# Stoney formula for a film on a (001) cubic wafer

## Premises and conventions

A substrate of uniform thickness $h_s$ is a cubic single crystal whose plate normal is $[001]$. The axes $x$ and $y$ lie along $[100]$ and $[010]$, and $z$ points towards the film, with $z=0$ in the middle plane of the substrate. A film of uniform thickness $h_f$ is bonded to the face $z=h_s/2$. The derivation uses four premises.

1. Both layers are linear elastic and stable, so that their strain energy is positive for every nonzero strain. The film is a cubic layer with its own $[001]$ axis along $z$. The azimuth of its other cube axes is arbitrary.
2. While the substrate is held undeformed, the film carries a uniform equibiaxial stress $\sigma_0$. Tension is positive.
3. The plate carries no external load. The region considered lies away from the edge, where the stresses depend on $z$ alone and $\sigma_{xz}=\sigma_{yz}=\sigma_{zz}=0$.
4. Normals to the middle plane stay straight and normal, and strains are linear in the displacements.

The upward deflection is $w(x,y)$, and the curvatures are $\kappa_{ij}=\partial_i\partial_j w$, with $i,j$ standing for $x,y$. A positive curvature makes the film side concave. The elastic constants $c_{11},c_{12},c_{44}$ and the compliances $s_{11},s_{12},s_{44}$ refer to the cube axes. Shear strains in Hooke's law are engineering strains, so $\gamma_{xy}=s_{44}\sigma_{xy}$ and $s_{44}=1/c_{44}$.

## The biaxial modulus

Let the substrate have the in-plane strain $\varepsilon_{xx}=\varepsilon_{yy}=\varepsilon$ without shear. The condition of zero normal stress reads

$$0=\sigma_{zz}=2c_{12}\varepsilon+c_{11}\varepsilon_{zz},\qquad \varepsilon_{zz}=-\frac{2c_{12}}{c_{11}}\,\varepsilon .$$

Insertion into $\sigma_{xx}=(c_{11}+c_{12})\varepsilon+c_{12}\varepsilon_{zz}$ gives $\sigma_{xx}=\sigma_{yy}=B\varepsilon$ with

$$B=c_{11}+c_{12}-\frac{2c_{12}^2}{c_{11}}=\frac{(c_{11}-c_{12})(c_{11}+2c_{12})}{c_{11}} .$$

The inverse form of Hooke's law gives $\varepsilon=(s_{11}+s_{12})\sigma_{xx}$ for the same state, hence

$$B=\frac{1}{s_{11}+s_{12}} .$$

The in-plane stress tensor of this state is a multiple of the unit tensor, and so is the in-plane strain tensor. A rotation about $z$ leaves both unchanged. Their ratio $B$ therefore has the same value for every pair of perpendicular in-plane axes.

The compliances show how this comes about. Apply a uniaxial unit stress at an angle $\theta$ to $[100]$. Its components are $\sigma_{xx}=\cos^2\theta$, $\sigma_{yy}=\sin^2\theta$ and $\sigma_{xy}=\sin\theta\cos\theta$. Projecting the resulting strain on the loading direction and on the in-plane direction perpendicular to it gives

$$s_{11}'=s_{11}-2\beta\sin^2\theta\cos^2\theta,\qquad s_{12}'=s_{12}+2\beta\sin^2\theta\cos^2\theta,$$

$$\beta=s_{11}-s_{12}-\frac{s_{44}}{2}.$$

The angular terms cancel in the sum $s_{11}'+s_{12}'$. With the directional Young modulus $E=1/s_{11}'$ and the in-plane Poisson ratio $\nu=-s_{12}'/s_{11}'$, this means

$$\frac{E(\theta)}{1-\nu(\theta)}=\frac{1}{s_{11}'+s_{12}'}=B .$$

Both $E$ and $\nu$ in this quotient must belong to the same direction $\theta$.

The film obeys the same argument. An equibiaxial strain increment $\varepsilon$ changes its stress by $B_f\varepsilon$, where $B_f$ follows from the film's constants through the formula for $B$, whatever the azimuth of the film.

## Strain field and uniqueness

Premise 4 gives the in-plane displacements $u_i=u_i^0(x,y)-z\,\partial_i w$. Since the strains depend on $z$ alone,

$$\varepsilon_{ij}(z)=e_{ij}-z\,\kappa_{ij},$$

with constant $e_{ij}$ and $\kappa_{ij}$. Without external load the force and moment resultants vanish:

$$N_{ij}=\int\sigma_{ij}\,dz=0,\qquad M_{ij}=\int z\,\sigma_{ij}\,dz=0,$$

where the integrals cover both layers.

These conditions admit at most one solution for a given $\sigma_0$. Let $\Delta$ denote the difference between two solutions. The built-in stress cancels in $\Delta\sigma_{ij}$, and with summation over repeated indices

$$\int\Delta\sigma_{ij}\,\Delta\varepsilon_{ij}\,dz=\Delta e_{ij}\,\Delta N_{ij}-\Delta\kappa_{ij}\,\Delta M_{ij}=0 .$$

The integrand is twice the strain energy density of the difference field, because the stress components with an index $z$ vanish. By premise 1 it is positive unless $\Delta\varepsilon_{ij}=0$. Hence $\Delta\varepsilon_{ij}=0$ at every $z$, and $\Delta e_{ij}=\Delta\kappa_{ij}=0$.

It is therefore enough to find one solution. The trial field is

$$e_{ij}=e\,\delta_{ij},\qquad \kappa_{ij}=\kappa\,\delta_{ij}.$$

It produces equal normal stresses and no in-plane shear stress in either layer, so the tensor conditions reduce to one force balance and one moment balance. The deflection is $w=\kappa(x^2+y^2)/2$ up to a rigid motion. To second order in $x$ and $y$ this is a spherical cap of radius $R=1/\kappa$.

## Force and moment balance

The middle plane of the film lies at $z_f=(h_s+h_f)/2$. Let $\sigma$ be the thickness average of the film stress in the bent plate:

$$\sigma=\sigma_0+B_f(e-\kappa z_f).$$

The stresses in the two layers are then

$$\sigma_s(z)=B(e-\kappa z),\qquad \sigma_f(z)=\sigma-B_f\kappa(z-z_f).$$

The linear term of $\sigma_s$ integrates to zero over the substrate, and that of $\sigma_f$ integrates to zero over the film. The force balance is

$$Bh_s e+\sigma h_f=0,\qquad e=-\frac{\sigma h_f}{Bh_s}.$$

For the moment about $z=0$, the constant part of $\sigma_s$ drops out by symmetry. In the film, write $z=z_f+(z-z_f)$. The two contributions become

$$\int_s z\sigma_s\,dz=-\frac{B\kappa h_s^3}{12},\qquad \int_f z\sigma_f\,dz=\sigma h_f z_f-\frac{B_f\kappa h_f^3}{12}.$$

Their sum is zero, so

$$\frac{\kappa}{12}\left(Bh_s^3+B_fh_f^3\right)=\frac{\sigma h_f(h_s+h_f)}{2}.$$

With $\eta=h_f/h_s$ and $b=B_f/B$, the curvature is

$$\kappa=\frac{6\sigma h_f(h_s+h_f)}{Bh_s^3+B_fh_f^3}=\frac{6\sigma h_f}{Bh_s^2}\;\frac{1+\eta}{1+b\eta^3}.$$

It remains to connect $\sigma$ with the built-in stress. Substituting $e$ and $\kappa$ into $\sigma_0=\sigma-B_f(e-\kappa z_f)$ gives

$$\frac{\sigma_0}{\sigma}=1+b\eta+\frac{3b\eta(1+\eta)^2}{1+b\eta^3}.$$

The right-hand side is positive, so each $\sigma_0$ fixes one $\sigma$, and with it $e$ and $\kappa$. The trial field thus satisfies all conditions, and by the uniqueness proof it is the solution. To first order in $\eta$ the ratio is $1+4b\eta$.

## Thin-film limit

Let $\eta\to0$ at fixed $b$. The last factor in the curvature tends to one, which leaves the Stoney formula

$$\boxed{\;\frac1R=\frac{6\sigma h_f}{Bh_s^2},\qquad B=\frac{1}{s_{11}+s_{12}}=c_{11}+c_{12}-\frac{2c_{12}^2}{c_{11}}\;}$$

The ratio $\sigma_0/\sigma$ also tends to one, so to leading order the formula holds with either stress. The film modulus has dropped out at this order. A tensile film gives $R>0$ and a concave film side.

The substrate stress just below the film follows from $e$ and $\kappa$ in the same limit:

$$\sigma_s(h_s/2)=B\left(e-\frac{\kappa h_s}{2}\right)\to-\frac{\sigma h_f}{h_s}-\frac{3\sigma h_f}{h_s}=-\frac{4\sigma h_f}{h_s}.$$

The first term is the uniform compression that balances the film force, and the second is the bending stress.

## Illustration: tungsten on thinned silicon

A silicon disc of radius $a=$ 2 mm and thickness $h_s=$ 100 µm carries a tungsten film of thickness $h_f=$ 200 nm. The film is modelled as the $[001]$-oriented layer of premise 1, with an assumed mean stress $\sigma=$ 1 GPa in the bent plate. The results below belong to this model.

The compiled constants of silicon (Oses 2018) are $c_{11}=$ 165.64 GPa, $c_{12}=$ 63.94 GPa and $c_{44}=$ 79.51 GPa. They give

$$B=c_{11}+c_{12}-\frac{2c_{12}^2}{c_{11}}=180.2\ \text{GPa}.$$

The directional quantities on the (001) plane are as follows.

| Direction | $E$ (GPa) | $\nu$ in the plane | $E/(1-\nu)$ (GPa) |
|---|---|---|---|
| $\langle100\rangle$ | 130.0 | 0.279 | 180.2 |
| $\langle110\rangle$ | 169.0 | 0.0625 | 180.2 |

The Young modulus and the Poisson ratio depend on direction, while the last column reproduces $B$ in both rows.

The Stoney formula gives

$$\frac1R=\frac{6\sigma h_f}{Bh_s^2}=0.6659\ \text{m}^{-1},\qquad R=1.502\ \text{m}.$$

The rise of the rim above the centre is $a^2/(2R)=$ 1.33 µm. The silicon stress just below the film is $-4\sigma h_f/h_s=$ −8.00 MPa, which is compressive.

The finite film thickness can be included through the full curvature formula. For tungsten, the compiled room-temperature constants (Blaschke) are $c_{11}=$ 522.39 GPa and $c_{12}=$ 204.37 GPa, so $B_f=$ 566.9 GPa. The factor $(1+\eta)/(1+b\eta^3)$ then raises the curvature by 0.20 percent. The built-in stress $\sigma_0$ exceeds the mean stress $\sigma$ by 2.52 percent.

With increasing film thickness, the curve for a given built-in stress $\sigma_0$ falls below the Stoney value much faster than the curve for a given mean stress $\sigma$ rises above it. Each curve shows the full curvature for tungsten on silicon of fixed thickness $h_s=$ 100 µm, divided by the Stoney value calculated with the same given stress.

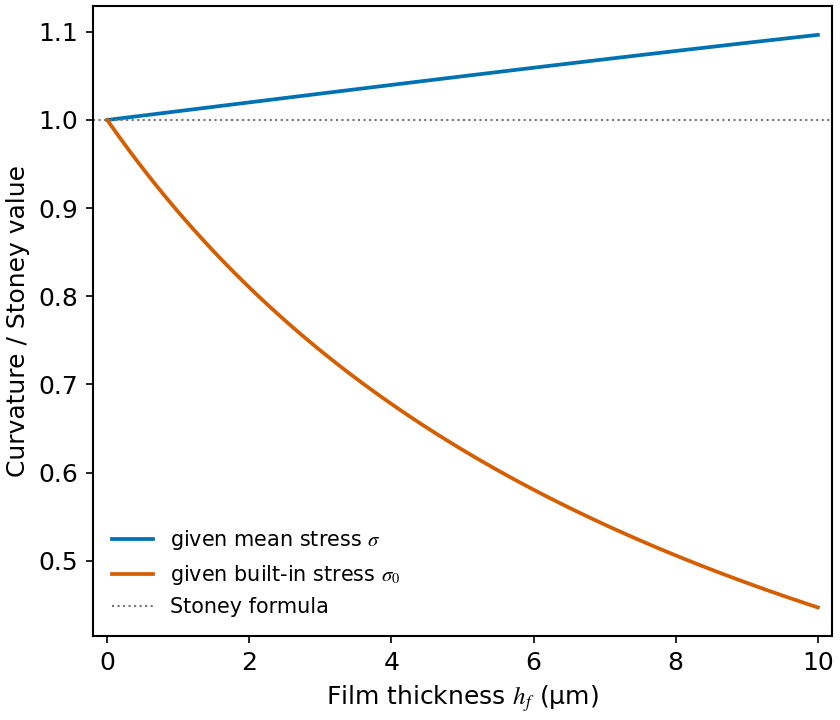

The linear strain of premise 4 omits the term $\tfrac12(\partial_r w)^2$, where $r$ is the distance from the centre. At the rim this term equals $\tfrac12(a/R)^2$. Its ratio to the bending strain $h_s/(2R)$ at the substrate face is $a^2/(Rh_s)=$ 0.027.